# Does an impurity scatter into s waves alone? A check on the momentum width

## The result and its premises

Impurities of density $n_i$ sit at random, independent positions in a host with an isotropic parabolic band of mass $m$. Each carries the same spherical, spin-independent, short-range potential. Everything below is to first order in $n_i$. Energies count from the band bottom, $\Sigma$ is the retarded self-energy, and $N=mk/(2\pi^2\hbar^2)$ is the density of states per spin and volume. Plane waves have unit amplitude, so the single-impurity matrix $T_{\mathbf k'\mathbf k}$ has the dimension energy times volume.

Averaging over positions removes every term with $\mathbf k'\neq\mathbf k$ and leaves $\Sigma=n_iT_{\mathbf k\mathbf k}$. For s-wave scattering with phase shift $\delta_0$,

$$|\mathrm{Im}\,\Sigma|=\frac{n_i}{\pi N}\sin^2\delta_0 .$$

A weak potential with volume integral $V$ and a range much smaller than $1/k$ has $\tan\delta_0\simeq-\pi NV$, which gives the Born value $\pi n_iNV^2$. The upper bound, at $\delta_0=\pi/2$, is $n_i/(\pi N)$.

The assumption to examine is "s-wave".

## Where the assumption enters

Unitarity of scattering reads $T-T^\dagger=-2\pi i\,T^\dagger\delta(E-H_0)T$. Its diagonal element on the energy shell is

$$\mathrm{Im}\,T_{\mathbf k\mathbf k}=-\pi N\,\big\langle|T_{\mathbf k'\mathbf k}|^2\big\rangle ,$$

where the brackets average over the directions of $\mathbf k'$.

**Pause and predict.** What must be true of $T_{\mathbf k'\mathbf k}$ before this becomes an equation for a single complex number?

It must not depend on the scattering angle. Then the average is $|T|^2$, so $\mathrm{Im}(1/T)=\pi N$, and writing the real part of $1/T$ as $-\pi N\cot\delta_0$ gives

$$T=-\frac{1}{\pi N}\,e^{i\delta_0}\sin\delta_0 .$$

This is the step that uses the assumption. The averaging over positions did not need it.

## Dropping it

Let $T$ depend on the angle $\theta$ between $\mathbf k$ and $\mathbf k'$:

$$T(\theta)=\sum_l(2l+1)\,T_l\,P_l(\cos\theta).$$

A spherical potential conserves angular momentum, so unitarity holds in each channel separately, and $T_l=-e^{i\delta_l}\sin\delta_l/(\pi N)$.

**Pause and predict.** The self-energy needs forward scattering. Will the s and p waves interfere in its imaginary part?

They do not. At $\theta=0$ every $P_l$ equals 1 and the amplitudes add linearly:

$$|\mathrm{Im}\,\Sigma|=\frac{n_i}{\pi N}\sum_l(2l+1)\sin^2\delta_l .$$

At fixed $\delta_0$, the first added channel therefore raises the width by the fraction

$$R_1=\frac{3\sin^2\delta_1}{\sin^2\delta_0}.$$

The upper bound changes too: with s and p waves together it is $4n_i/(\pi N)$.

## From self-energy to momentum width

A momentum distribution curve (MDC) is the spectral function at fixed energy, plotted against $k$. Linearise the band across the peak, with velocity $v=\hbar k/m$, and take $\Sigma$ constant there. The curve is a Lorentzian of full width at half maximum

$$\Delta k=\frac{2|\mathrm{Im}\,\Sigma|}{\hbar v}=n_i\,\frac{4\pi}{k^2}\sum_l(2l+1)\sin^2\delta_l=n_i\sigma_{\rm total}=\frac1\ell .$$

The relation between $\Delta k$ and the mean free path $\ell$ survives the loss of the assumption. What changes is $\sigma_{\rm total}$, by the same factor $1+R_1$.

## How the correction grows with impurity size

Model the impurity as a barrier of height $U$ and radius $a$. For weak $U$, first-order perturbation theory gives

$$\delta_l\simeq-\frac UE\,I_l,\qquad I_l=\int_0^{ka}j_l^2(s)\,s^2\,ds ,$$

with $j_l$ the spherical Bessel functions and $E=\hbar^2k^2/2m$.

**Pause and predict.** For small $s$, $j_0\simeq1$ and $j_1\simeq s/3$. Which power of $ka$ governs $R_1$?

The integrals become $I_0\simeq(ka)^3/3$ and $I_1\simeq(ka)^5/45$. Their ratio is $(ka)^2/15$, so

$$R_1\simeq3\left[\frac{(ka)^2}{15}\right]^2=\frac{(ka)^4}{75}.$$

The fourth power makes the s-wave assumption safe for $ka\ll1$. For any $ka$ the integrals are

$$I_0=\frac{ka}2-\frac{\sin 2ka}4,\qquad I_1=\frac{ka}2+\frac{\sin2ka}4-\frac{\sin^2ka}{ka}.$$

## Size in a model of dilute Cu-Ni

Take a nickel fraction of 2 atomic percent in a model of the copper sp band. The assumed parameters are a Fermi wave number of 13.5 nm$^{-1}$, the free-electron mass, one sp electron per site, and a repulsive barrier of 2 eV that fills a sphere of one site volume. The model contains no impurity d level. Its Fermi energy is 6.94 eV.

**Pause and predict.** Is $ka$ small for an impurity as large as one site?

One electron per site means a site density $k^3/(3\pi^2)$. Setting $4\pi a^3/3$ equal to its inverse gives

$$ka=\left(\frac{9\pi}4\right)^{1/3},$$

which is 1.92. This exceeds 1, so the leading power is no safe guide and the phase shifts are needed in full. With $x=ka$ and $z=x\sqrt{1-U/E}$, matching the wave and its slope at the barrier edge gives

$$\tan\delta_l=\frac{x\,j_{l+1}(x)\,j_l(z)-z\,j_l(x)\,j_{l+1}(z)}{x\,y_{l+1}(x)\,j_l(z)-z\,y_l(x)\,j_{l+1}(z)},$$

where $y_l$ are the spherical Neumann functions with $y_0(x)=-\cos x/x$. At the Fermi energy $\delta_0$ is −0.307 rad and $\delta_1$ is −0.0862 rad.

| Evaluation of $R_1$ | p-wave correction (percent of the s-wave width) |
|---|---|
| Leading power, $(ka)^4/75$ | 18.1 |
| Weak barrier, full integrals | 27.5 |
| Barrier of the assumed height | 24.3 |

The last row is the model's answer. The leading power underestimates it and the weak-barrier formula overestimates it.

The three curves of $R_1$ against $ka$ nearly coincide at small $ka$ and are clearly apart at the vertical line, which marks the one-site value 1.92. Only the barrier radius $a$ varies along them; the height stays at 2 eV and the energy at the Fermi energy of 6.94 eV.

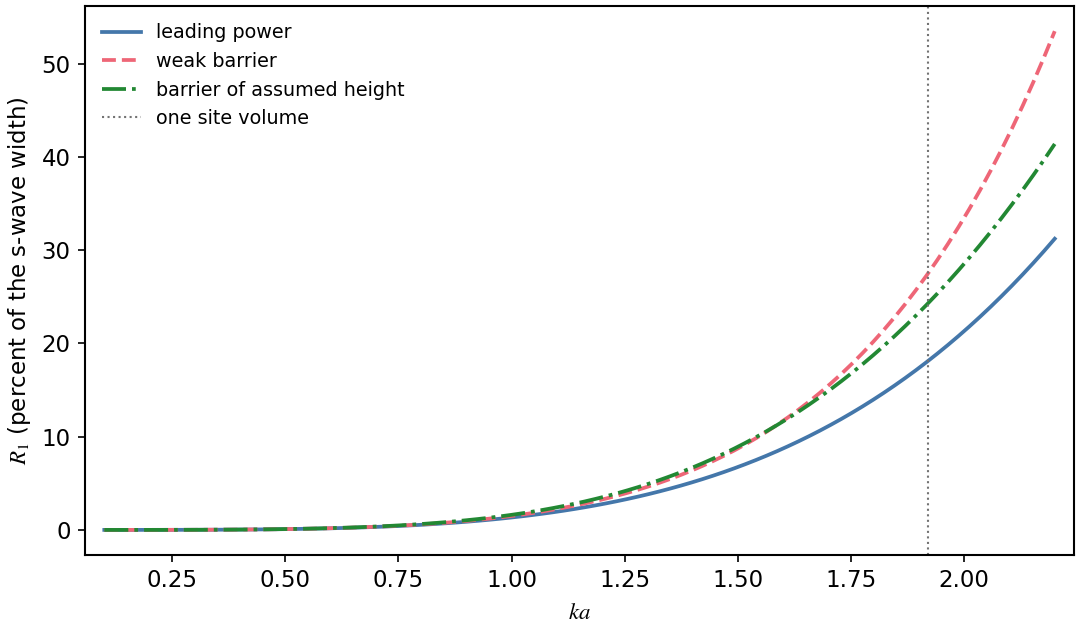

The impurity density is the nickel fraction times the site density. In absolute terms:

| Quantity | s wave | s and p waves |
|---|---|---|
| $\lvert\mathrm{Im}\,\Sigma\rvert$ (meV) | 5.40 | 6.70 |
| MDC full width (nm$^{-1}$) | 0.0105 | 0.0130 |
| Mean free path (nm) | 95.3 | 76.7 |

**Pause and predict.** Does the d wave of this barrier matter as much?

Its term $5\sin^2\delta_2/\sin^2\delta_0$ is 0.641 percent, less than a twentieth of the p-wave correction.

That small value belongs to a barrier without a d level. If a d level is added to the model, it enters through $\delta_2$ with weight 5. The d channel then equals the whole s-wave width when $\sin^2\delta_2=\sin^2\delta_0/5$, that is, at $|\delta_2|$ of 0.136 rad. The impurity contribution to the width alone therefore does not fix $\delta_0$: it fixes the weighted sum $\sum_l(2l+1)\sin^2\delta_l$, once $n_i$ and $k$ are known.